# Catalytic exchange law for the Ge-enhanced oxidation of silicon–germanium

In the model derived here, SiO₂ forms at the interface between an oxide and a Si–Ge alloy by two parallel routes. On the direct route, the oxidant reacts with a silicon atom. On the catalytic route, it first oxidises a germanium atom, which then hands its oxygen to a silicon atom and returns to the unoxidised state. The two routes together fix the oxidation rate, the condition under which that rate exceeds the rate of pure silicon, and the time needed to grow a given thickness.

## 1. Premises and conventions

An alloy Si$_{1-y}$Ge$_y$ lies under a planar oxide of thickness $X$, at a uniform and constant temperature. The symbol $c$ denotes the number of dissolved oxidant molecules per unit volume of oxide **at the oxide–alloy interface**, and $c_0$ denotes the same quantity at the outer surface. All rates are averages over many sites.

**P1. Sites.** The interface carries $N_s$ reactive sites per unit area. A fraction $q$ of them are Ge sites and a fraction $1-q$ are Si sites, with $0<q<1$. Both $N_s$ and $q$ are constant in time. The fraction $q$ counts oxidised and unoxidised Ge sites together, and it is a parameter of the interface, separate from the bulk fraction $y$.

**P2. Direct oxidation.** A Si site is converted to SiO₂ with probability $k_S c$ per unit time, and a fresh Si atom takes its place at once. Each conversion uses $m$ oxidant molecules, with $m=1$ for O₂ and $m=2$ for steam:

$$\mathrm{Si}+2\,\mathrm{H_2O}\rightarrow\mathrm{SiO_2}+2\,\mathrm{H_2}.$$

The first-order dependence on $c$ is a kinetic premise, separate from the stoichiometric number $m$.

**P3. Oxidation of germanium.** An unoxidised Ge site is oxidised with probability $k_G c$ per unit time, again using $m$ oxidant molecules. For steam the step is

$$\mathrm{Ge}+2\,\mathrm{H_2O}\rightarrow\mathrm{GeO_2}+2\,\mathrm{H_2}.$$

A Ge site that is already oxidised takes up no further oxidant.

**P4. Exchange.** An oxidised Ge site is restored with probability $k_x$ per unit time, independent of $c$, by the reaction

$$\mathrm{GeO_2}+\mathrm{Si}\rightarrow\mathrm{Ge}+\mathrm{SiO_2}.$$

The Si atom comes from the alloy beneath the interface, so the exchange neither uses up nor blocks the Si sites of P2. The availability of that silicon is contained in $k_x$.

**P5. Closed cycle.** The three steps are irreversible, the sites react independently, and $k_S$, $k_G$ and $k_x$ are positive constants. Exchange is the sole way out of the oxidised state: GeO₂ is neither buried in the growing oxide nor lost by evaporation.

**P6. Reference.** Pure silicon is described by the same model with $q=0$ and with the same $N_s$ and $k_S$.

With these conventions, $k_S$ and $k_G$ have the dimension of volume per time, and $k_x$ has the dimension of inverse time. The rate $R$ is the number of SiO₂ units formed per unit time and per site, averaged over Si and Ge sites together. The rate per unit area is therefore $N_sR$.

## 2. Occupancy of the germanium sites

Let $\theta$ be the fraction of Ge sites that are oxidised. By P3, the unoxidised fraction $1-\theta$ feeds the oxidised state at the rate $k_Gc\,(1-\theta)$. By P4 and P5, the oxidised state empties at the rate $k_x\theta$. The balance of the two is

$$\frac{d\theta}{dt}=k_Gc\,(1-\theta)-k_x\theta=k_Gc-(k_Gc+k_x)\,\theta. \tag{1}$$

At fixed $c$, the right-hand side vanishes at the steady value

$$\theta_s=\frac{k_Gc}{k_Gc+k_x},\qquad 1-\theta_s=\frac{k_x}{k_Gc+k_x}. \tag{2}$$

In terms of $\theta_s$, the right-hand side of Eq. (1) is $-(k_Gc+k_x)(\theta-\theta_s)$. The deviation from the steady value thus decays in proportion to itself, and integration gives

$$\theta(t)=\theta_s+\left[\theta(0)-\theta_s\right]e^{-t/t_r},\qquad t_r=\frac{1}{k_Gc+k_x}. \tag{3}$$

Since $t_r$ is positive, every initial occupancy relaxes to $\theta_s$. The steady state is unique and stable, and it is approached on the time scale $t_r$.

## 3. The rate law

Two kinds of event produce SiO₂. Direct oxidation contributes $k_Sc$ on the fraction $1-q$ of the sites. Exchange contributes $k_x$ on the fraction $q\theta$ of the sites that hold oxidised germanium. The oxidation of a Ge site produces no SiO₂ by itself, so it does not enter the sum:

$$R=(1-q)\,k_Sc+q\,k_x\theta. \tag{4}$$

Two kinds of event consume oxidant, namely the oxidation of Si sites and the oxidation of unoxidised Ge sites. Their combined number per site and per unit time is

$$R_{\mathrm{ox}}=(1-q)\,k_Sc+q\,k_Gc\,(1-\theta).$$

Subtracting Eq. (4) and using Eq. (1) gives

$$R_{\mathrm{ox}}-R=q\,\frac{d\theta}{dt}. \tag{5}$$

Equation (5) is the oxygen balance: oxygen that has been consumed but has not yet reached silicon is stored on Ge sites. In the steady state the store is constant, so $R_{\mathrm{ox}}=R$, and the interface consumes $mN_sR$ oxidant molecules per unit area and time.

Inserting the steady occupancy of Eq. (2) into Eq. (4) gives the **catalytic exchange law**:

$$\boxed{R(c)=(1-q)\,k_Sc+q\,\frac{k_Gk_x\,c}{k_Gc+k_x}} \tag{6}$$

It holds under P1–P5 once the occupancy has reached its steady value. The sum of the reactions in P3 and P4 is the reaction in P2, with germanium cancelling from both sides. Germanium therefore acts as a catalyst in this model.

### The same law from the cycle time

A step that occurs with constant probability $k$ per unit time has the waiting-time density $ke^{-kt}$, whose mean is $1/k$. A Ge site must complete its oxidation and then its exchange to deliver one SiO₂ unit. The two mean waiting times add, giving the mean cycle time

$$t_{\mathrm{cyc}}=\frac{1}{k_Gc}+\frac{1}{k_x}=\frac{k_Gc+k_x}{k_Gk_x\,c}. \tag{7}$$

Over many cycles, each Ge site delivers SiO₂ at the rate $1/t_{\mathrm{cyc}}$, which is the factor multiplying $q$ in Eq. (6). Because $t_{\mathrm{cyc}}$ is longer than either waiting time, this rate is below both $k_Gc$ and $k_x$.

### Limits of low and high concentration

As $c\to0$, the occupancy tends to zero and the Ge sites spend their time waiting for oxidant. Equation (6) then gives

$$\frac{R}{c}\to(1-q)\,k_S+q\,k_G,$$

which is the site-weighted mean of the two oxidation coefficients and does not contain $k_x$.

As $c\to\infty$, the occupancy tends to one and the Ge sites spend their time waiting for silicon. In this limit

$$R-(1-q)\,k_Sc\to q\,k_x.$$

The catalytic route saturates at $qk_x$, while the direct route keeps growing in proportion to $c$.

## 4. Condition for enhancement

By P6, pure silicon oxidises at the rate $k_Sc$ per site. At equal interface concentration $c>0$, define the enhancement factor

$$\eta(c)=\frac{R(c)}{k_Sc}=1-q+q\,\frac{k_G}{k_S}\,\frac{k_x}{k_Gc+k_x}. \tag{8}$$

Enhancement means $\eta>1$, or equivalently a positive gain $\Delta=R-k_Sc$. Subtracting $k_Sc$ from Eq. (6) and bringing the terms over a common denominator gives

$$\Delta=qc\left[\frac{k_Gk_x}{k_Gc+k_x}-k_S\right]=qc\;\frac{k_x(k_G-k_S)-k_Sk_G\,c}{k_Gc+k_x}.$$

Taking the factor $k_Sk_G$ out of the numerator leaves

$$\Delta=\frac{q\,k_Sk_G\,c}{k_Gc+k_x}\,(c_c-c),\qquad c_c=k_x\left(\frac{1}{k_S}-\frac{1}{k_G}\right). \tag{9}$$

The fraction in front is positive, so $\Delta$ has the sign of $c_c-c$. Two cases follow.

- If $k_G\le k_S$, then $c_c\le0$. The gain is negative at every $c>0$, however fast the exchange is.
- If $k_G>k_S$, then $c_c>0$ is a crossover concentration. The alloy oxidises faster than silicon below $c_c$, equally fast at $c_c$, and more slowly above it.

The necessary and sufficient condition for enhancement at equal interface concentration is therefore

$$\boxed{k_G>k_S\quad\text{and}\quad c<k_x\left(\frac{1}{k_S}-\frac{1}{k_G}\right)} \tag{10}$$

Dividing the second inequality by $k_xc$ and rearranging turns it into

$$\frac{1}{k_Gc}+\frac{1}{k_x}<\frac{1}{k_Sc}.$$

By Eq. (7), this says that a Ge site must finish its two-step cycle in less time, on average, than a Si site needs for its single step.

The fraction $q$ does not appear in Eq. (10). At given rate coefficients, the amount of germanium at the interface scales the gain or loss in Eq. (9) and leaves its sign unchanged.

Equation (9) also gives $c_c<k_x/k_S$ for every finite $k_G$. If the exchange rate $k_x$ is below the direct rate $k_Sc$, no increase in the reactivity of germanium can produce an enhancement.

## 5. Dependence on the oxidant concentration

### The rate rises while the enhancement factor falls

Differentiating Eq. (6) gives

$$\frac{dR}{dc}=(1-q)\,k_S+\frac{q\,k_Gk_x^2}{(k_Gc+k_x)^2}>0, \tag{11}$$

so more oxidant gives faster oxidation throughout the range. Differentiating Eq. (8) gives

$$\frac{d\eta}{dc}=-\frac{q\,k_G^2k_x}{k_S\,(k_Gc+k_x)^2}<0.$$

The enhancement factor thus falls monotonically, from $1-q+qk_G/k_S$ as $c\to0$ to $1-q$ as $c\to\infty$.

### Apparent reaction order

Define the apparent order as $n=d\ln R/d\ln c$, and let $\phi=qk_x\theta_s/R$ be the share of the SiO₂ that forms by the catalytic route. Multiplying Eq. (11) by $c$ and using Eq. (2) gives

$$c\,\frac{dR}{dc}=(1-q)\,k_Sc+q\,k_x\theta_s(1-\theta_s)=R-q\,k_x\theta_s^2.$$

Division by $R$ yields

$$n=1-\phi\,\theta_s. \tag{12}$$

Both $\phi$ and $\theta_s$ lie between zero and one, so $0<n<1$. The alloy responds sublinearly to the oxidant, although each oxidation step is first order. The reference silicon has $n=1$.

### Largest absolute gain

For $k_G>k_S$, the gain $\Delta$ vanishes at $c=0$ and at $c=c_c$ and is positive between them. Its derivative follows from Eq. (11):

$$\frac{d\Delta}{dc}=q\left[\frac{k_Gk_x^2}{(k_Gc+k_x)^2}-k_S\right].$$

This derivative decreases with $c$, so its single zero is a maximum. Setting it to zero gives $k_Gc+k_x=k_x\sqrt{k_G/k_S}$. Solving for $c$ and inserting the result into $\Delta$ gives

$$c_m=\frac{k_x}{k_G}\left(\sqrt{\frac{k_G}{k_S}}-1\right),\qquad \Delta_{\max}=q\,k_x\left(1-\sqrt{\frac{k_S}{k_G}}\right)^2. \tag{13}$$

The gain per site is therefore below $qk_x$ at every concentration.

## 6. Coupling to transport through the oxide

Equations (6) and (10) contain the interface concentration, while a process sets the gas pressure $p$. Three further premises connect the two.

**P7. Outer surface.** The oxidant at the outer surface is in equilibrium with the gas and obeys Henry's law, $c_0=Hp$, with a constant $H$.

**P8. Oxide.** The oxide is SiO₂ with $N_{\mathrm{ox}}$ formula units per unit volume. The oxidant crosses it by Fick diffusion with a constant diffusivity $D$ and does not react on the way. The values of $H$, $D$ and $N_{\mathrm{ox}}$ are the same on the alloy and on pure silicon.

**P9. Quasi-steady growth.** At each instant, the diffusion profile is the steady one for the current thickness, and $\theta$ has the steady value for the current $c$. Growth starts from $X=0$.

By P8 and P9 the concentration profile is linear, and the flux through the oxide is $D(c_0-c)/X$. This flux equals the consumption found from Eq. (5):

$$\frac{D\,(c_0-c)}{X}=mN_sR(c). \tag{14}$$

Each SiO₂ unit adds the volume $1/N_{\mathrm{ox}}$, so the thickness grows at the rate

$$\frac{dX}{dt}=aR(c),\qquad a=\frac{N_s}{N_{\mathrm{ox}}}. \tag{15}$$

The length $a$ is the thickness gained when one SiO₂ unit forms per site. As $X\to0$, Eq. (14) gives $c\to c_0$. The initial growth rate is thus $aR(Hp)$, and the results of Sections 4 and 5 apply to it with $c=Hp$. In particular, Eq. (12) is its pressure exponent.

### The silicon reference

For pure silicon, $R=k_Sc$ makes Eq. (14) linear in $c$. Its solution is

$$c_S=\frac{c_0}{1+X/X_S},\qquad X_S=\frac{D}{mN_sk_S}. \tag{16}$$

Equation (15) becomes $(1+X/X_S)\,dX=ak_Sc_0\,dt$. Integrating from $X=0$ gives the linear–parabolic law

$$t_S=\frac{1}{ak_Sc_0}\left(X+\frac{X^2}{2X_S}\right). \tag{17}$$

Its linear rate constant is $ak_Sc_0$, and its parabolic rate constant is $B=2ak_Sc_0X_S=2Dc_0/(mN_{\mathrm{ox}})$.

### Comparison at equal thickness

At equal pressure and thickness, the alloy and the silicon each have their own interface concentration, so Eq. (10) needs a further step before it can be applied. Write Eq. (14) for the alloy as

$$\Phi(c)=c_0,\qquad \Phi(c)=c+\frac{mN_sX}{D}\,R(c).$$

By Eq. (11), $\Phi$ increases strictly with $c$. For $X>0$ it runs from $\Phi(0)=0$ to $\Phi(c_0)>c_0$, so there is a single solution $c_A$ between $0$ and $c_0$.

Now evaluate $\Phi$ at the silicon value $c_S$. That value obeys $c_S+(mN_sX/D)\,k_Sc_S=c_0$, so

$$\Phi(c_S)=c_0+\frac{mN_sX}{D}\,\Delta(c_S).$$

If $\Delta(c_S)>0$, then $\Phi(c_S)>\Phi(c_A)$, and hence $c_A<c_S$. The concentration drop across the oxide is then larger on the alloy, and so are the flux and the growth rate. If $\Delta(c_S)<0$, each of these inequalities reverses, and if $\Delta(c_S)=0$ the two growth rates are equal.

Enhancement at equal thickness is therefore equivalent to Eq. (10) evaluated at $c=c_S$. For $k_G>k_S$, define the crossover pressure $p_c=c_c/H$. Since $c_S<c_0$ for $X>0$, the alloy grows faster at every such thickness when $p\le p_c$. When $p>p_c$, inserting Eq. (16) into $c_S<c_c$ gives

$$X>X_c=X_S\left(\frac{p}{p_c}-1\right). \tag{18}$$

Above the crossover pressure, the alloy grows more slowly than silicon at thicknesses below $X_c$ and faster at thicknesses above it.

### The thick-oxide limit

Equation (6) gives $R\ge(1-q)k_Sc$. Inserting this into Eq. (14) gives $c_A\le c_0/[1+(1-q)X/X_S]$, so $c_A\to0$ as $X\to\infty$. Combining Eqs. (14) and (15) then yields

$$2X\,\frac{dX}{dt}=\frac{2D\,(c_0-c_A)}{mN_{\mathrm{ox}}}\to B.$$

The alloy and the silicon share the same parabolic rate constant. Under P8, the catalytic route changes the initial growth rate, and the ratio of the two growth rates tends to one as the oxide thickens.

## 7. Growth time on the alloy

Introduce a scaled concentration, thickness and time:

$$u=\frac{k_Gc}{k_x},\qquad \xi=\frac{X}{X_G},\qquad \tau=\frac{ak_x\,t}{X_G},\qquad X_G=\frac{D}{mN_sk_G}.$$

Let $u_0=k_Gc_0/k_x$, $\beta=(1-q)k_S/k_G$ and $\gamma=\beta+q$. Equation (6) becomes $R=k_xf(u)$, with

$$f(u)=\beta u+\frac{qu}{1+u}=\frac{u\,(\gamma+\beta u)}{1+u}. \tag{19}$$

Equations (14) and (15) become

$$u_0-u=\xi f(u),\qquad \frac{d\xi}{d\tau}=f(u). \tag{20}$$

Multiplying the first of these by $1+u$ and collecting powers of $u$ gives a quadratic equation:

$$(1+\beta\xi)\,u^2+b\,u-u_0=0,\qquad b=1+\gamma\xi-u_0.$$

The product of its roots is negative, so one root is positive and one is negative. A concentration must be positive, which selects

$$u=\frac{2u_0}{b+\sqrt{b^2+4(1+\beta\xi)\,u_0}}. \tag{21}$$

To find the time, write $w=1/f$. Equation (20) gives $\xi=(u_0-u)\,w$ and $d\tau=w\,d\xi$. By the product rule,

$$d\tau=-w^2\,du+(u_0-u)\,w\,dw=d\!\left[\tfrac12(u_0-u)\,w^2\right]-\tfrac12w^2\,du.$$

Growth starts at $u=u_0$, where the bracket vanishes. Integrating from there to the current value of $u$ gives

$$\tau=\frac{u_0-u}{2f(u)^2}+\frac12\int_u^{u_0}\frac{du'}{f(u')^2}.$$

Because $\beta+q=\gamma$, the reciprocal of Eq. (19) has the partial fractions

$$\frac1f=\frac1\gamma\left[\frac1u+\frac{q}{\gamma+\beta u}\right].$$

Its square is

$$\frac{1}{f^2}=\frac{1}{\gamma^2}\left[\frac{1}{u^2}+\frac{2q}{u\,(\gamma+\beta u)}+\frac{q^2}{(\gamma+\beta u)^2}\right].$$

The middle term splits by means of $\gamma/[u(\gamma+\beta u)]=1/u-\beta/(\gamma+\beta u)$. Since $q<1$ makes $\beta$ positive, term-by-term integration gives the antiderivative

$$J(u)=\frac{1}{\gamma^2}\left[-\frac1u+\frac{2q}{\gamma}\ln\frac{u}{\gamma+\beta u}-\frac{q^2}{\beta\,(\gamma+\beta u)}\right]. \tag{22}$$

Restoring the units, the time needed to grow the thickness $X$ on the alloy is

$$t_A=\frac{X_G}{2ak_x}\left[\frac{u_0-u}{f(u)^2}+J(u_0)-J(u)\right], \tag{23}$$

with $u$ taken from Eq. (21). Equations (21)–(23) give the growth curve in closed form under P1–P5 and P7–P9.

## 8. Germanium balance

An oxide of thickness $X$ contains $N_{\mathrm{ox}}X$ silicon atoms per unit area. In the starting alloy, each Si atom was accompanied by $y/(1-y)$ Ge atoms. The germanium released per unit area is therefore

$$\Gamma=\frac{y}{1-y}\,N_{\mathrm{ox}}X. \tag{24}$$

By P5 none of it is buried in the oxide, and by P1 the interface holds $qN_s$ germanium atoms per unit area. Once $\Gamma$ exceeds $qN_s$, at least the difference must lie in the alloy beneath the interface. The premises of constant $q$ and constant $k_x$ thus require that this germanium move into the alloy while silicon reaches the interface at the flux $N_sR$.

## 9. Numerical illustration

Take Si$_{1-y}$Ge$_y$ with $y$ = 0.3, oxidised in steam ($m=2$) at 10 atm and 700 °C to a thickness of 100 nm. The parameters in the table are assumed round values for a model system at this temperature. The results below are those of the model and are not measured properties of the alloy.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Ge fraction of interface sites | $q$ | 0.6 |
| Site density | $N_s$ | 7 × 10¹⁴ cm⁻² |
| Density of SiO₂ units | $N_{\mathrm{ox}}$ | 2 × 10²² cm⁻³ |
| Henry coefficient | $H$ | 3 × 10¹⁹ cm⁻³ atm⁻¹ |
| Oxidant diffusivity | $D$ | 10⁻¹⁰ cm²/s |
| Si oxidation coefficient | $k_S$ | 10⁻²² cm³/s |
| Ge oxidation coefficient | $k_G$ | 2 × 10⁻²¹ cm³/s |
| Exchange rate | $k_x$ | 0.2 s⁻¹ |

**Initial rate.** Henry's law gives $c_0$ = 3.00 × 10²⁰ cm⁻³, which is also the interface concentration at the start of growth. A Si site then reacts at $k_Sc_0$ = 0.0300 s⁻¹, and an unoxidised Ge site at $k_Gc_0$ = 0.600 s⁻¹. The latter exceeds $k_x$, so exchange is the slower step of the cycle, and Eq. (2) gives an oxidised fraction $\theta_s$ = 0.750.

By Eq. (7), a Ge site completes a cycle in 6.67 s, against 33.3 s for the single step of a Si site. In Eq. (6), the direct route contributes 0.0120 s⁻¹ and the catalytic route contributes 0.0900 s⁻¹. Their sum is $R$ = 0.102 s⁻¹, and the enhancement factor is $\eta$ = 3.40. Saturation of the Ge sites holds this factor below its low-pressure limit of 12.4.

**Enhancement window.** The assumed coefficients satisfy $k_G>k_S$. Equation (9) gives $c_c$ = 1.90 × 10²¹ cm⁻³, which corresponds to $p_c$ = 63.3 atm. The process pressure lies below $p_c$, so the model alloy grows faster than the reference silicon at every thickness. By Eq. (13), the gain in initial rate is largest at 11.6 atm, where it is 0.0723 s⁻¹ per site.

**Pressure response.** At the process pressure, the catalytic route supplies the share $\phi$ = 0.882 of the initial rate, and Eq. (12) gives the pressure exponent $n$ = 0.338. At 1 atm, the same parameters give $\eta$ = 9.63. Raising the pressure from 1 atm to 10 atm thus multiplies the initial rate by 10 on silicon and by 3.53 on the alloy.

The initial rate per site, from Eq. (6) with $c=Hp$, is plotted against pressure together with its two contributions and the rate of the reference silicon, for $q$ = 0.6 and the other parameters of the table. The catalytic route dominates at low pressure but saturates at $qk_x$ = 0.120 s⁻¹, while the direct route keeps growing in proportion to $p$. The alloy curve therefore crosses the silicon line at $p_c$ = 63.3 atm and approaches the fraction $1-q$ of the silicon rate at higher pressure.

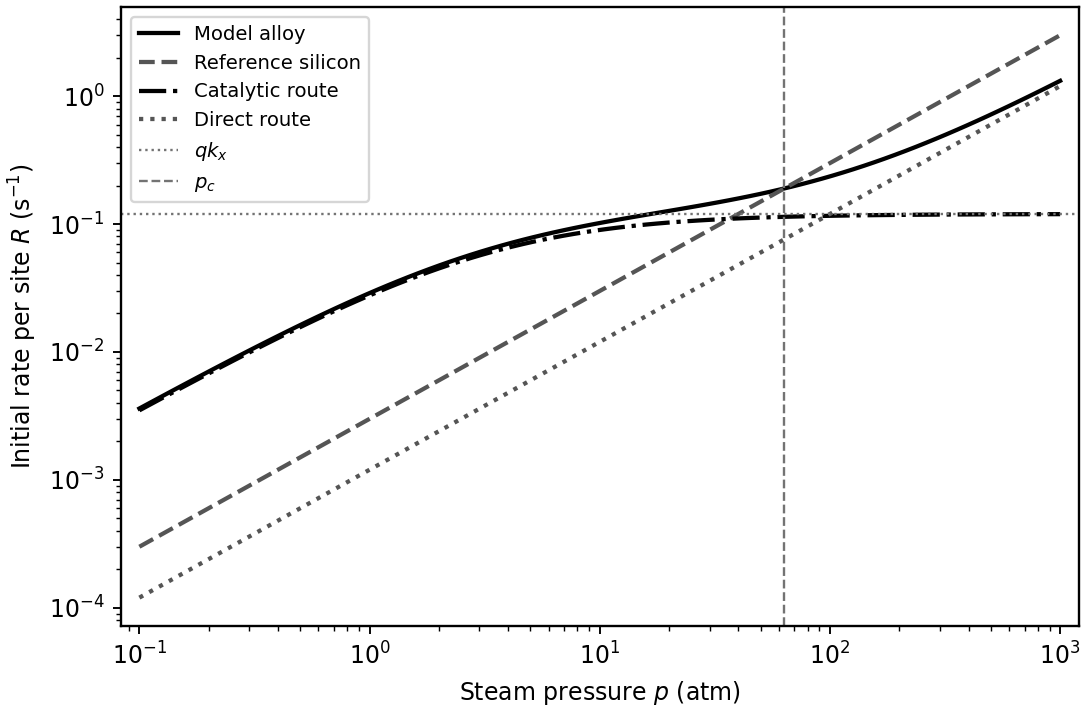

**Growth to the target thickness.** The characteristic lengths are $a$ = 0.350 nm, $X_G$ = 357 nm and $X_S$ = 7140 nm. The scaled parameters are $u_0$ = 3, $\beta$ = 0.0200 and $\gamma$ = 0.620. At the target thickness, $\xi$ = 0.280, and Eq. (21) gives $u$ = 2.86. Equations (15)–(17) and (23) then give the following values.

| Quantity | Model alloy | Reference silicon |
|---|---|---|
| Initial growth rate (nm/s) | 0.0357 | 0.0105 |
| $c/c_0$ at the target thickness | 0.953 | 0.986 |
| Growth rate at the target thickness (nm/s) | 0.0351 | 0.0104 |
| Time to reach the target thickness (s) | 2820 | 9590 |

The relaxation time of Eq. (3) is longest at the end of growth, where $c$ is lowest. Its value there is 1.30 s, less than a thousandth of the growth time. By Eq. (24), the run releases 8.57 × 10¹⁶ Ge atoms per cm², or 122 per interface site, so most of this germanium must move into the alloy. With $q$ and $k_x$ held constant as premised, the model alloy reaches 100 nm in a time shorter than that of the reference silicon by a factor of 3.40.